**Retained dose in a thin fin**

An ion that enters a fin through a sidewall is lost from the dose if it comes to rest beyond the far sidewall or returns through the near one. The retained fraction follows from the distribution of resting depths measured normal to the sidewall. This section derives that distribution for an inclined beam, integrates it over the fin width, and finds the mean depth that retains the largest fraction.

**Premises and conventions**

1. The fin is a slab 0 ≤ x ≤ W, unbounded in the two directions parallel to its sidewalls. The x axis points inward from the illuminated sidewall at x = 0. The other sidewall, at x = W, receives no beam.

2. The beam is parallel and uniform. Its direction makes an angle θ with the x axis, with 0 ≤ θ < π/2. The dose Φ is the number of ions per unit area perpendicular to the beam.

3. The fin is a random stopping medium without channelling, and the ions stop independently of one another. In an unbounded medium, the displacement of an ion from its entry point has three independent Gaussian components. The component u along the beam has mean Rp and standard deviation sp. The two components perpendicular to the beam have mean zero and standard deviation sl each. All three standard deviations are positive.

4. The surfaces enter through an endpoint rule: an ion is retained if its resting point in the unbounded medium lies in 0 ≤ x ≤ W, and lost otherwise. Sputtering and later diffusion are excluded.

The retained fraction F is counted per ion incident on the sidewall. Ions that return through the entry face therefore remain in the denominator. The error functions are defined by

erf(z) = (2/√π) ∫₀ᶻ exp(−t²) dt, erfc(z) = 1 − erf(z).

**Step 1: the depth distribution normal to the sidewall**

Let v be the perpendicular displacement component that lies in the plane of the beam and the x axis, with its sign chosen so that positive v increases x. The third component is parallel to the sidewall and does not change x. The normal depth is therefore

x = u cos θ + v sin θ.

Because u and v are independent, the mean of exp(ikx) factorises:

⟨exp(ikx)⟩ = ⟨exp(iku cos θ)⟩ ⟨exp(ikv sin θ)⟩.

For a Gaussian variable of mean m and standard deviation σ, ⟨exp(iqy)⟩ = exp(iqm − q²σ²/2). Using this for each factor gives

⟨exp(ikx)⟩ = exp[ik Rp cos θ − k²(sp² cos²θ + sl² sin²θ)/2].

This is the characteristic function of a Gaussian. Since a characteristic function determines its distribution, x is Gaussian with

Rn = Rp cos θ,
sn² = sp² cos²θ + sl² sin²θ.

Its probability density is

g(x) = [1/(√(2π) sn)] exp[−(x − Rn)²/(2sn²)].

**Step 2: from incident dose to retained dose**

A sidewall area A presents the area A cos θ to the beam. It therefore receives ΦA cos θ ions, or Φ cos θ ions per unit sidewall area.

The slab and the illumination are unchanged by translation parallel to the sidewall. Displacements in those directions thus leave the concentration uniform along the slab, and the concentration at depth x is

N(x) = Φ cos θ g(x), 0 ≤ x ≤ W.

Integration across the width gives the retained dose per unit sidewall area:

D = ∫₀ᵂ N(x) dx = Φ cos θ F, with F = ∫₀ᵂ g(x) dx.

The factor cos θ counts the ions that arrive. The factor F counts the share of them that stays.

**Step 3: the retained fraction**

Substitute t = (x − Rn)/(√2 sn), so that dx = √2 sn dt. The limits x = 0 and x = W become

t₀ = −Rn/(√2 sn), t₁ = (W − Rn)/(√2 sn).

The prefactor becomes √2 sn/(√(2π) sn) = 1/√π, and hence

F = (1/√π) ∫ exp(−t²) dt from t₀ to t₁ = (1/2)[erf(t₁) − erf(t₀)].

Since erf is odd, −erf(t₀) = erf(Rn/(√2 sn)). The result is

**F = (1/2){erf[(W − Rn)/(√2 sn)] + erf[Rn/(√2 sn)]}.**

The same substitution on the two outer intervals gives the losses. The fraction returning through the entry face is

B = ∫ g(x) dx from −∞ to 0 = (1/2) erfc[Rn/(√2 sn)],

and the fraction leaving through the far face is

T = ∫ g(x) dx from W to ∞ = (1/2) erfc[(W − Rn)/(√2 sn)].

Adding the three expressions gives F + B + T = 1.

Two limits follow at fixed Rn and sn. As W → ∞, T vanishes and F tends to 1 − B. As W → 0, the integral over the width gives F/W → g(0) = exp[−Rn²/(2sn²)]/(√(2π) sn).

**Step 4: the best mean depth at fixed straggle**

Hold W and sn fixed and differentiate F with respect to Rn. The derivative of erf(z) is (2/√π) exp(−z²), and the argument of the first error function contributes a minus sign. Thus

∂F/∂Rn = [1/(√(2π) sn)] {exp[−Rn²/(2sn²)] − exp[−(W − Rn)²/(2sn²)]}.

The exponential decreases as the square in its exponent grows. The derivative is therefore positive when Rn² < (W − Rn)². Expanding the right-hand side turns this condition into

0 < W(W − 2Rn), that is, Rn < W/2.

By the same comparison, the derivative is zero at Rn = W/2 and negative for Rn > W/2. F rises up to W/2 and falls beyond it, so Rn = W/2 is the unique global maximum. There the two error functions have equal arguments, and

**Fmax = erf[W/(2√2 sn)] at Rn = W/2.**

At this point B = T: the losses through the two faces are equal.

**Step 5: what changes when the beam is turned**

If sl ≠ sp, turning the beam at fixed energy changes Rn and sn together, whereas Step 4 holds sn fixed. The additional derivative needed is

∂F/∂sn = −[1/(√(2π) sn²)] {Rn exp[−Rn²/(2sn²)] + (W − Rn) exp[−(W − Rn)²/(2sn²)]}.

For 0 ≤ Rn ≤ W, both terms in the braces are non-negative and at least one is positive. A larger straggle then lowers F.

The width of the normal distribution changes with angle according to

dsn/dθ = (sl² − sp²) sin θ cos θ/sn.

Suppose that sl < sp and W < 2Rp. The mean depth is centred at the angle θc = arccos[W/(2Rp)], which lies between 0 and π/2. At θc, ∂F/∂Rn = 0, so the chain rule leaves

dF/dθ = (∂F/∂sn)(dsn/dθ) > 0,

because both factors are negative. F is still rising when the mean depth passes the centre.

No smaller angle gives a higher fraction. For θ < θc, sn is larger than at θc, and Step 4 gives

F(θ) ≤ erf[W/(2√2 sn(θ))] < erf[W/(2√2 sn(θc))] = F(θc).

The angle that maximises the retained fraction therefore exceeds θc. It also lies below π/2: as θ → π/2, Rn → 0 and dsn/dθ → 0, so dF/dθ tends to −Rp ∂F/∂Rn evaluated at Rn = 0, which is negative.

This angle maximises F, whereas the retained dose D contains the further factor cos θ. The two quantities must be compared separately.

**Numerical illustration: arsenic into a silicon fin**

Consider a model arsenic implant at 3 keV into a silicon fin of width W = 6 nm. The dose perpendicular to the beam is Φ = 10¹⁴ cm⁻², and the beam meets the sidewall normal at θ = π/4. The energy enters through the range parameters, which are assumed here to be Rp = 6 nm, sp = 2.5 nm and sl = 2 nm. The results below belong to this model.

The projection formulas give

Rn = Rp cos(π/4) = 4.24 nm,
sn = √[(sp² + sl²)/2] = 2.26 nm.

The arguments of the two error functions are

(W − Rn)/(√2 sn) = 0.549, Rn/(√2 sn) = 1.33.

The incident ions are consequently divided as follows:

- retained in the fin: F = 0.751;
- returned through the entry face: B = 0.0305;
- lost through the far face: T = 0.219.

The far-face loss is the larger one, as follows from Rn > W/2. The retained dose per unit sidewall area is

D = Φ cos(π/4) F = 5.31 × 10¹³ cm⁻²,

and the mean arsenic concentration across the fin is

D/W = 8.85 × 10¹⁹ cm⁻³.

If the mean depth were moved to W/2 = 3 nm with sn held at the value above, the retained fraction would be Fmax = 0.815.

Turning the beam instead centres the distribution at θc = 60 degrees. The straggle then falls to 2.14 nm, and the retained fraction becomes 0.840. This exceeds the fixed-straggle value because sn has decreased.

The retained dose at θc is nevertheless 4.20 × 10¹³ cm⁻², below its value at π/4. In this model, the reduction in ions reaching each unit of sidewall area outweighs the increase in the fraction retained.

Step 5 is illustrated by the retained fraction F and the dose ratio D/Φ = F cos θ, plotted against the beam angle for W = 6 nm, Rp = 6 nm, sp = 2.5 nm and sl = 2 nm. F peaks slightly beyond θc, where the mean depth is centred. D/Φ peaks at a smaller angle and is already falling at θc.

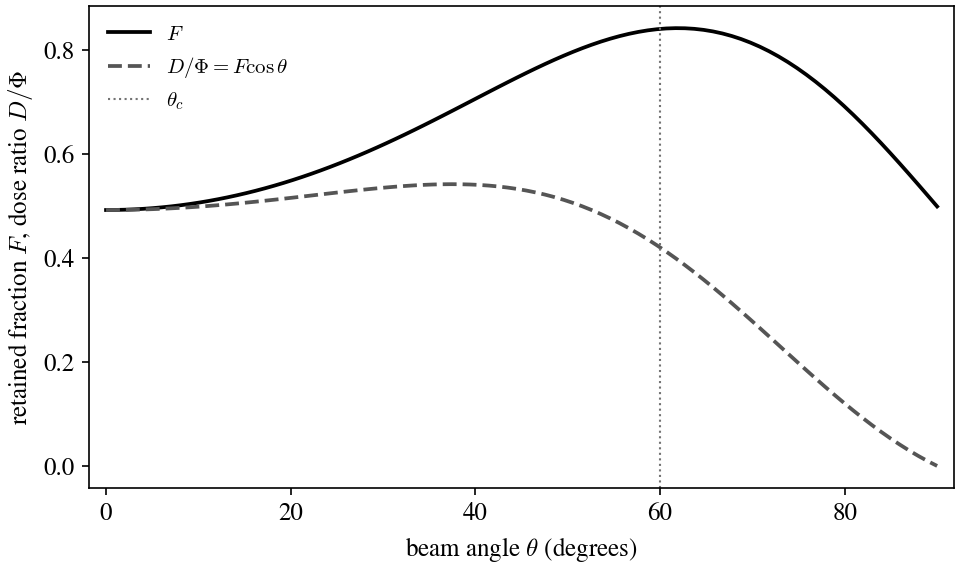

